\section*{Singlet return under exchange and a field gradient}

I treat one electron in each dot of a Si/SiGe double dot, with a cobalt micromagnet supplying the field gradient. Each electron stays in one fixed orbital and valley state, so the spins are the remaining variables. The fields in both dots point along a common axis $z$, and both dots have the same positive $g$ factor. Exchange and fields are constant after $t=0$, and no noise acts. Spin operators $\mathbf S_1,\mathbf S_2$ are dimensionless, with $S_{iz}=\pm\tfrac12$. The symbols $J$ and $D$ denote energies, and $J\ge 0$.

\subsection*{Problem 1. From the gradient to a Zeeman difference}

The field along the line joining the dots is $B_z(x)=B_0+bx$. The electron in dot $i$ has normalised density $n_i(x)$ with centroid $x_i$. Find the difference $D=E_1-E_2$ of the two Zeeman splittings.

\textbf{Solution.} The Zeeman term of one electron is $g\mu_B B_z(x)S_z$. I average it over the fixed orbital:
\begin{equation}
E_i=g\mu_B\int n_i(x)\,(B_0+bx)\,dx=g\mu_B(B_0+bx_i).
\end{equation}
The first term uses the normalisation of $n_i$, the second the definition of the centroid. The widths and shapes of the densities have dropped out because the field is linear in $x$. Subtracting,
\begin{equation}
D=g\mu_B\,b\,(x_1-x_2).
\label{eq:D}
\end{equation}
The uniform part $B_0$ cancels. I number the dots so that $D>0$ when the field is larger in dot 1.

\subsection*{Problem 2. The closed two-state block}

With $\bar E=(E_1+E_2)/2$, the spin Hamiltonian is
\begin{equation}
H=J\left(\mathbf S_1\cdot\mathbf S_2+\tfrac14\right)+\bar E\,(S_{1z}+S_{2z})+\tfrac D2\,(S_{1z}-S_{2z}).
\end{equation}
Show that the states
\begin{equation}
|S\rangle=\frac{|\uparrow\downarrow\rangle-|\downarrow\uparrow\rangle}{\sqrt2},\qquad
|T_0\rangle=\frac{|\uparrow\downarrow\rangle+|\downarrow\uparrow\rangle}{\sqrt2}
\end{equation}
span a space that $H$ does not leave, and find $H$ in it.

\textbf{Solution.} I take the three terms in turn.

For total spin $s$, the product is $\mathbf S_1\cdot\mathbf S_2=\tfrac12[s(s+1)-\tfrac32]$. This equals $-\tfrac34$ for the singlet and $+\tfrac14$ for the triplet. The constant $\tfrac14$ in $H$ therefore puts $|S\rangle$ at $-J/2$ and $|T_0\rangle$ at $+J/2$.

Both states have $S_{1z}+S_{2z}=0$, so the mean splitting $\bar E$ gives nothing.

The difference $S_{1z}-S_{2z}$ has the value $+1$ on $|\uparrow\downarrow\rangle$ and $-1$ on $|\downarrow\uparrow\rangle$. It reverses the relative sign in each superposition:
\begin{equation}
(S_{1z}-S_{2z})|S\rangle=|T_0\rangle,\qquad (S_{1z}-S_{2z})|T_0\rangle=|S\rangle .
\end{equation}
No term leads to $|\uparrow\uparrow\rangle$ or $|\downarrow\downarrow\rangle$, so the block is closed. In the order $(|T_0\rangle,|S\rangle)$,
\begin{equation}
H=\frac J2\,\sigma_z+\frac D2\,\sigma_x
=\frac12\begin{pmatrix}J&D\\ D&-J\end{pmatrix},
\label{eq:H}
\end{equation}
where $\sigma_z=|T_0\rangle\langle T_0|-|S\rangle\langle S|$. With this sign convention a positive $J$ places the singlet below the triplet.

\subsection*{Problem 3. Energies and eigenstates}

Diagonalise the block for $J$ and $D$ not both zero.

\textbf{Solution.} I define
\begin{equation}
\Omega=\sqrt{J^2+D^2},\qquad \cos\theta=\frac J\Omega,\qquad \sin\theta=\frac D\Omega .
\end{equation}
Here $\Omega$ is an energy. The Pauli matrices anticommute and square to one, so
\begin{equation}
H^2=\frac{J^2+D^2}{4}\,\mathbf 1=\frac{\Omega^2}{4}\,\mathbf 1 .
\end{equation}
The trace of $H$ vanishes, hence its two eigenvalues are $E_\pm=\pm\Omega/2$. The eigenstates are
\begin{align}
|+\rangle&=\cos\tfrac\theta2\,|T_0\rangle+\sin\tfrac\theta2\,|S\rangle,\\
|-\rangle&=-\sin\tfrac\theta2\,|T_0\rangle+\cos\tfrac\theta2\,|S\rangle .
\end{align}
To check the first one I apply $H$. Its upper component becomes
\begin{equation}
\tfrac\Omega2\left(\cos\theta\cos\tfrac\theta2+\sin\theta\sin\tfrac\theta2\right)=\tfrac\Omega2\cos\tfrac\theta2,
\end{equation}
and its lower component becomes
\begin{equation}
\tfrac\Omega2\left(\sin\theta\cos\tfrac\theta2-\cos\theta\sin\tfrac\theta2\right)=\tfrac\Omega2\sin\tfrac\theta2 .
\end{equation}
The second state is orthogonal to the first and so belongs to the other eigenvalue.

Two limits fix the picture. For $D=0$ the angle is zero and the eigenstates are $|T_0\rangle$ and $|S\rangle$. For $J=0$ and $D>0$ the angle is $\pi/2$, and the eigenstates are $|\uparrow\downarrow\rangle$ and, up to a sign, $|\downarrow\uparrow\rangle$.

\subsection*{Problem 4. The return probability}

The pair is in $|S\rangle$ at $t=0$. Find the probability $P_S(t)$ that an ideal projective measurement at time $t$ gives the singlet.

\textbf{Solution.} The overlaps of the initial state with the eigenstates are $\langle +|S\rangle=\sin(\theta/2)$ and $\langle -|S\rangle=\cos(\theta/2)$. Each component acquires the phase of its energy. With $\varphi=\Omega t/(2\hbar)$, the return amplitude is
\begin{align}
A(t)&=\sin^2\tfrac\theta2\,e^{-i\varphi}+\cos^2\tfrac\theta2\,e^{i\varphi}\\
&=\cos\varphi+i\cos\theta\,\sin\varphi .
\end{align}
Its squared modulus is
\begin{equation}
|A|^2=\cos^2\varphi+\cos^2\theta\,\sin^2\varphi=1-\sin^2\theta\,\sin^2\varphi .
\end{equation}
Putting back $\theta$ and $\varphi$, I obtain
\begin{equation}
\boxed{P_S(t)=1-\frac{D^2}{J^2+D^2}\,\sin^2\!\left(\frac{\sqrt{J^2+D^2}\;t}{2\hbar}\right)}
\label{eq:P}
\end{equation}
Because the block is closed, the probability of finding $|T_0\rangle$ is $1-P_S(t)$.

I can reach the same formula by geometry. The Bloch vector $\mathbf m$ of the singlet points along $-z$. Evolution turns it by the angle $\Omega t/\hbar$ about the axis $(\sin\theta,0,\cos\theta)$. The part of $\mathbf m$ along the axis has squared length $\cos^2\theta$ and stays put, while the part across it has squared length $\sin^2\theta$ and rotates. Thus
\begin{equation}
\mathbf m(0)\cdot\mathbf m(t)=\cos^2\theta+\sin^2\theta\cos\frac{\Omega t}{\hbar},
\end{equation}
and $P_S=\tfrac12[1+\mathbf m(0)\cdot\mathbf m(t)]$ gives \eqref{eq:P} again. Exchange tilts the axis towards the singlet direction, which makes the oscillation shallower. It also raises $\Omega$, which makes the oscillation faster.

\subsection*{Problem 5. What a time record contains}

For $D\ne0$, find (a) the first minimum and the effect of a timing error $\delta$ there, (b) the mean over one period, (c) the leading departure from 1 at short times, and (d) $J$ and $|D|$ from the frequency $f$ and the minimum $P_{\min}$ of a record.

\textbf{Solution.} (a) The squared sine first reaches 1 at $\varphi=\pi/2$, so
\begin{equation}
t_{\min}=\frac{\pi\hbar}{\Omega}=\frac{h}{2\Omega},\qquad
P_{\min}=\frac{J^2}{J^2+D^2}.
\label{eq:min}
\end{equation}
A complete transfer to $|T_0\rangle$ by one constant pulse therefore requires $J=0$. At $t_{\min}+\delta$ the sine becomes a cosine of the extra phase, and
\begin{equation}
P_S(t_{\min}+\delta)=P_{\min}+\frac{D^2}{\Omega^2}\sin^2\frac{\Omega\delta}{2\hbar}.
\label{eq:timing}
\end{equation}
Early and late readouts raise the probability equally.

(b) The squared sine averages to $\tfrac12$ over a full period $h/\Omega$:
\begin{equation}
\overline{P_S}=1-\frac{D^2}{2(J^2+D^2)}.
\end{equation}

(c) Expanding the sine, I find that $\Omega$ cancels:
\begin{equation}
P_S(t)=1-\frac{D^2t^2}{4\hbar^2}+O(t^4).
\end{equation}
The initial curvature measures the gradient term without any knowledge of $J$.

(d) Writing the squared sine through a cosine shows a single oscillation frequency $f=\Omega/h$. Together with $P_{\min}$ from \eqref{eq:min} this gives
\begin{equation}
J=hf\sqrt{P_{\min}},\qquad |D|=hf\sqrt{1-P_{\min}} .
\label{eq:inv}
\end{equation}
The sign of $D$ cannot be recovered, since $P_S$ contains $D$ through its square.

\subsection*{Problem 6. The Si/SiGe double dot with a cobalt micromagnet}

I now put numbers into the model. I assume $g=$ 2, a micromagnet gradient $b=$ 0.1 mT/nm, a centroid separation of 100 nm, a mean field of 500 mT and an exchange splitting $J/h=$ 150 MHz. The results belong to this model device.

(a) Find the frequency, the first minimum and the return probability after 1 ns.
(b) How much does a timing error of 0.1 ns add at the minimum?
(c) To what value must $J$ be lowered for a minimum of 0.05?
(d) A made-up record from a second device with the same $g$ and separation oscillates at 300 MHz and has a minimum of 0.2. Find its exchange splitting and gradient.

\textbf{Solution.} (a) The dots differ in field by 10 mT. Equation \eqref{eq:D} gives
\begin{equation}
\frac Dh=\frac{g\mu_B b(x_1-x_2)}{h}=280\ \text{MHz}.
\end{equation}
The mean field does not enter, by Problem 2. The oscillation frequency is
\begin{equation}
\frac\Omega h=\sqrt{\left(\frac Jh\right)^2+\left(\frac Dh\right)^2}=318\ \text{MHz},
\end{equation}
which corresponds to a period of 3.15 ns. From \eqref{eq:min},
\begin{equation}
t_{\min}=1.57\ \text{ns},\qquad P_{\min}=0.223.
\end{equation}
The minimum lies below one half because $D$ exceeds $J$. After 1 ns, equation \eqref{eq:P} gives $P_S=$ 0.452. The mean over a period is 0.612.

(b) Equation \eqref{eq:timing} gives an increase of
\begin{equation}
\frac{D^2}{\Omega^2}\sin^2\frac{\Omega\delta}{2\hbar}=0.00771.
\end{equation}
This is smaller than the residual singlet probability $P_{\min}$ left by exchange. In this model, lowering $J$ can therefore gain more than perfecting the timing.

(c) I solve $P_{\min}=J^2/(J^2+D^2)$ for $J$ at fixed $D$:
\begin{equation}
J=D\sqrt{\frac{P_{\min}}{1-P_{\min}}},\qquad \frac Jh=64.2\ \text{MHz}.
\end{equation}
The lower exchange reduces $\Omega$, so the minimum moves to the later time of 1.74 ns. With $J=0$ it would come at $h/(2D)=$ 1.79 ns and reach zero.

How does lowering the exchange change the singlet return over time? The plot shows $P_S(t)$ for $J/h=$ 150 MHz, 64.2 MHz and zero, with $D/h$ held at 280 MHz. As $J$ falls, the minimum deepens and moves to later times, and the full return to the singlet is delayed as well.

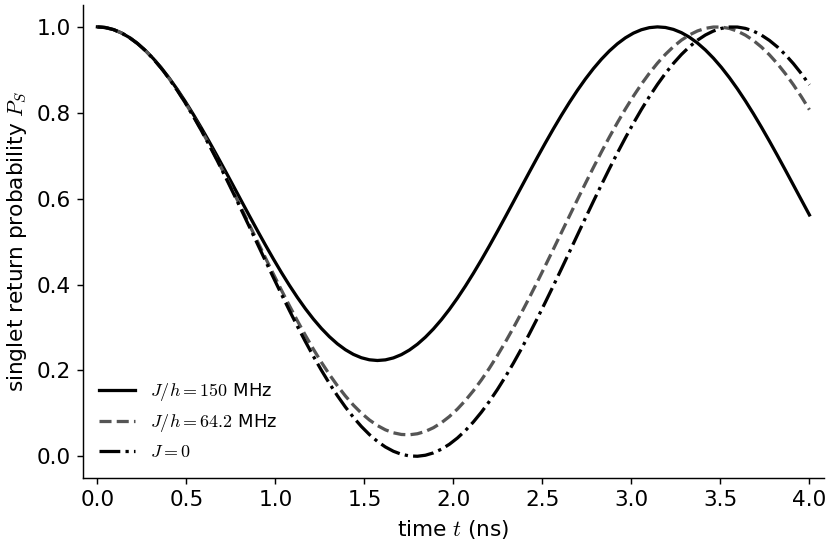

(d) The inversion \eqref{eq:inv} gives $J/h=$ 134 MHz and $|D|/h=$ 268 MHz. Dividing $|D|$ by $g\mu_B$ yields a field difference of 9.59 mT. Over the assumed separation this is a gradient of magnitude
\begin{equation}
|b|=\frac{|D|}{g\mu_B|x_1-x_2|}=0.0959\ \text{mT/nm}.
\end{equation}
The frequency alone would have given $\Omega$, the combined effect of exchange and gradient. The depth of the oscillation separates the two.